\section*{Sampling error of a tested abatement fleet: comments on one formula}

A fleet has $N\ge 2$ units. Unit $i$ destroys or removes the fraction $d_i$ of the CF$_4$ mass that enters it; this fraction is its DRE. Of the $N$ units, $n$ are drawn at random without replacement, with $2\le n\le N$ and the same probability for every subset of $n$ units. The tested values have mean $\bar d<1$ and sample variance $s^2$, with divisor $n-1$. The formula under comment is
\begin{equation}
v=\left(1-\frac nN\right)\frac{s^2}{n},\qquad r=\frac{\sqrt v}{1-\bar d}.
\label{claim}
\end{equation}
Here $v$ estimates the variance of $\bar d$, and $r$ estimates the relative standard error of the residual emission. The $d_i$ are fixed numbers over the accounting period and each test reads its $d_i$ without error, so the draw is the one source of randomness. The fleet mean and fleet variance are
\begin{equation}
D=\frac1N\sum_{i=1}^N d_i<1,\qquad S^2=\frac1{N-1}\sum_{i=1}^N(d_i-D)^2 .
\end{equation}

\subsection*{At ``equally weighted''}

\textbf{Problem 1.} Every unit receives the same CF$_4$ mass $m$, known without error. Express the relative error of the estimated residual emission through $\bar d$ and $D$. What takes the place of $D$ if the masses $m_i$ differ?

\textbf{Solution.} Unit $i$ emits $m(1-d_i)$. The fleet emission $E$ and its estimate $\hat E$ are
\begin{equation}
E=Nm(1-D),\qquad \hat E=Nm(1-\bar d),
\end{equation}
and therefore
\begin{equation}
\frac{\hat E-E}{E}=-\frac{\bar d-D}{1-D}.
\label{relerr}
\end{equation}
The load $m$ cancels. With unequal loads of mean $\bar m$, the emission contains the weighted mean $D_w=\sum_i m_id_i/(N\bar m)$, and
\begin{equation}
D_w-D=\frac1{N\bar m}\sum_{i=1}^N(m_i-\bar m)(d_i-D).
\label{weight}
\end{equation}
If load and DRE are correlated across the fleet, this difference is not zero, and testing all $N$ units does not remove it from the plain mean. Equal loads make it vanish.

\subsection*{At ``without replacement''}

\textbf{Problem 2.} Let $Z_i=1$ if unit $i$ is drawn and $Z_i=0$ otherwise. Find the mean, variance and covariance of these indicators, and show that $\bar d$ is unbiased.

\textbf{Solution.} Count subsets. Of the $\binom Nn$ possible samples, $\binom{N-1}{n-1}$ contain unit $i$, and $\binom{N-2}{n-2}$ contain both $i$ and $j\ne i$. Hence
\begin{equation}
\langle Z_i\rangle=\frac nN,\qquad \langle Z_iZ_j\rangle=\frac{n(n-1)}{N(N-1)}.
\end{equation}
Since $Z_i^2=Z_i$,
\begin{equation}
\mathrm{Var}\,Z_i=\frac nN\left(1-\frac nN\right),\qquad
\mathrm{Cov}(Z_i,Z_j)=-\frac1{N-1}\,\frac nN\left(1-\frac nN\right).
\label{cov}
\end{equation}
For $n<N$ the covariance is negative: a place taken by one unit is lost to the others. The sample mean is $\bar d=\frac1n\sum_i Z_id_i$, so
\begin{equation}
\langle\bar d\rangle=\frac1n\sum_{i=1}^N\frac nN\,d_i=D .
\end{equation}

\subsection*{At the factor $1-n/N$}

\textbf{Problem 3.} Derive the variance of $\bar d$. Which factor appears if the fleet variance is defined with divisor $N$? Which units cause the error?

\textbf{Solution.} Put $u_i=d_i-D$. Because $\sum_iZ_i=n$ in every sample, $\bar d-D=\frac1n\sum_iZ_iu_i$. From $\sum_iu_i=0$ follows
\begin{equation}
\sum_{i\ne j}u_iu_j=-\sum_iu_i^2=-(N-1)S^2 .
\end{equation}
With \eqref{cov},
\begin{equation}
\mathrm{Var}\,\bar d=\frac1{n^2}\,\frac nN\left(1-\frac nN\right)\left(1+\frac1{N-1}\right)(N-1)S^2
=\left(1-\frac nN\right)\frac{S^2}{n}.
\label{var}
\end{equation}
With $\sigma^2=(N-1)S^2/N$, the variance with divisor $N$, the same quantity reads
\begin{equation}
\mathrm{Var}\,\bar d=\frac{N-n}{N-1}\,\frac{\sigma^2}{n}.
\end{equation}
Each factor belongs to its own definition of the fleet variance. Combining $1-n/N$ with $\sigma^2$ would multiply the variance by a wrong factor $(N-1)/N$.

For $n<N$, let $\bar d_{\rm u}$ be the mean DRE of the untested units. Then $ND=n\bar d+(N-n)\bar d_{\rm u}$, so
\begin{equation}
\bar d-D=\left(1-\frac nN\right)(\bar d-\bar d_{\rm u}).
\label{rest}
\end{equation}
The error arises because the tested mean is assigned to the untested units. For $n=N$ there are none, and \eqref{var} gives zero.

\subsection*{At ``sample variance''}

\textbf{Problem 4.} The fleet variance $S^2$ in \eqref{var} is unknown when $n<N$. Show that replacing it by $s^2$ gives an unbiased estimate of the variance. Does the same hold for the standard error?

\textbf{Solution.} Expanding the squares about $D$ gives
\begin{equation}
(n-1)s^2=\sum_{i=1}^NZ_iu_i^2-n(\bar d-D)^2 .
\end{equation}
Take the mean over all samples and use \eqref{var}:
\begin{equation}
(n-1)\langle s^2\rangle=\frac nN(N-1)S^2-\left(1-\frac nN\right)S^2=(n-1)S^2 .
\end{equation}
Thus $\langle s^2\rangle=S^2$ and $\langle v\rangle=\mathrm{Var}\,\bar d$. No normal distribution of the DRE values was assumed.

The square root behaves differently. Since $\langle\sqrt v\rangle^2\le\langle v\rangle$, the mean of the estimated standard error is at most the true standard error, with equality if and only if $v$ is the same for every sample.

\subsection*{At ``divided by $1-\bar d$''}

\textbf{Problem 5.} Obtain $r$, compare it with the relative error of the mean DRE, and find how many units must be tested to reach a target $r_0>0$.

\textbf{Solution.} By \eqref{relerr} and \eqref{var}, the relative standard error of the residual emission is
\begin{equation}
\frac{\sqrt{\mathrm{Var}\,\hat E}}{E}=\frac{1}{1-D}\sqrt{\left(1-\frac nN\right)\frac{S^2}{n}} .
\end{equation}
Replacing $S^2$ by $s^2$ and $D$ by $\bar d$ gives $r$ in \eqref{claim}. The standard error in mass units, estimated by $Nm\sqrt v$, needs the first replacement but not the second.

The relative standard error of the mean DRE is estimated by $\sqrt v/\bar d$ for $\bar d>0$. For $v>0$, $r$ is larger than this by the factor $\bar d/(1-\bar d)$, which exceeds 1 when $\bar d>1/2$. The absolute error is the same in both; the reference quantity has changed from the removed fraction to the emitted fraction.

For planning, hold $s^2$ and $\bar d$ at the values of a first sample. The condition $r\le r_0$ becomes
\begin{equation}
\frac1n-\frac1N\le\frac1{n_0},\qquad n_0=\frac{s^2}{r_0^2(1-\bar d)^2},
\end{equation}
for $s^2>0$, and hence
\begin{equation}
n\ge n_*=\frac{n_0}{1+n_0/N}.
\label{plan}
\end{equation}
The required number is the smallest integer $n\ge 2$ not below $n_*$. Since $n_*<N$ and $N\ge 2$, a positive target never requires more than the whole fleet.

\subsection*{At the fleet itself: plasma units treating CF$_4$}

\textbf{Problem 6.} A model fleet has 40 point-of-use plasma units. Each receives 12 kg of CF$_4$ per year, all of which passes through the running unit. A random draw without replacement selects 8 units, whose invented DRE readings are

\begin{center}
\begin{tabular}{l|cccccccc}
Test & 1 & 2 & 3 & 4 & 5 & 6 & 7 & 8\\ \hline
DRE (\%) & 94.1 & 96.3 & 92.8 & 95.5 & 97.0 & 93.6 & 95.9 & 94.8
\end{tabular}
\end{center}

Find the residual CF$_4$ emission and its sampling error. How many tested units would the plan \eqref{plan} require for a relative standard error of 5 \%?

\textbf{Solution.} The mean and the standard deviation between units are
\begin{equation}
\bar d=95\,\%,\qquad s=1.43\ \text{percentage points}.
\end{equation}
The untested fraction is $1-n/N=0.800$, so the standard error of the mean DRE is
\begin{equation}
\sqrt v=s\sqrt{\frac{1-n/N}{n}}=0.454\ \text{percentage points}.
\end{equation}
The emitted fraction is $1-\bar d=5\,\%$. The relative standard error of the residual emission is therefore
\begin{equation}
r=\frac{\sqrt v}{1-\bar d}=9.07\,\% ,
\end{equation}
whereas that of the mean DRE is 0.477 \%. In mass units,
\begin{equation}
\hat E=Nm(1-\bar d)=24\ \text{kg per year},\qquad
Nm\sqrt v=2.18\ \text{kg per year}.
\end{equation}

For the target, $n_0=32.9$ and $n_*=18.06$. Rounding up gives 19 tested units in total. With $s$ and $\bar d$ held fixed, this number meets the target and one unit fewer misses it. These results describe the model fleet with its invented readings, equal loads and error-free tests.

The relative standard error falls to the target at $n_*$ and vanishes when the whole fleet is tested, whereas without the factor $1-n/N$ it reaches the target only at $n_0$ and is still 4.54 \% at $n=N$. Both curves are plotted against the number $n$ of tested units, with $N=40$, $s=1.43$ percentage points and $\bar d=95\,\%$ held fixed.

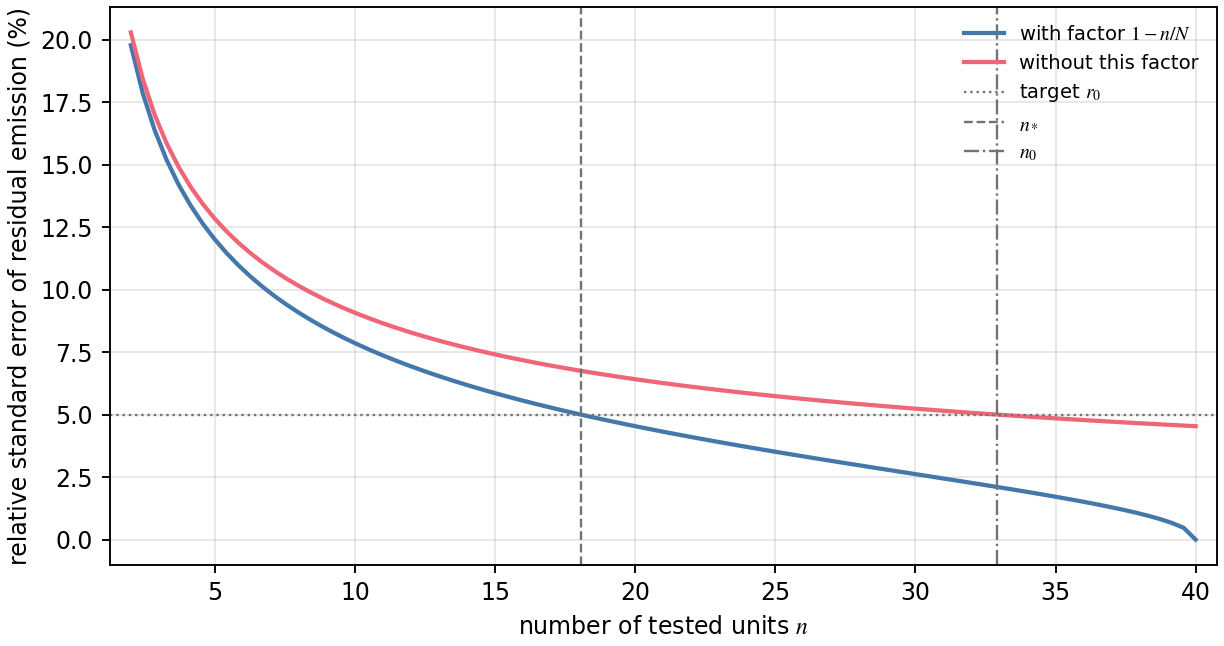

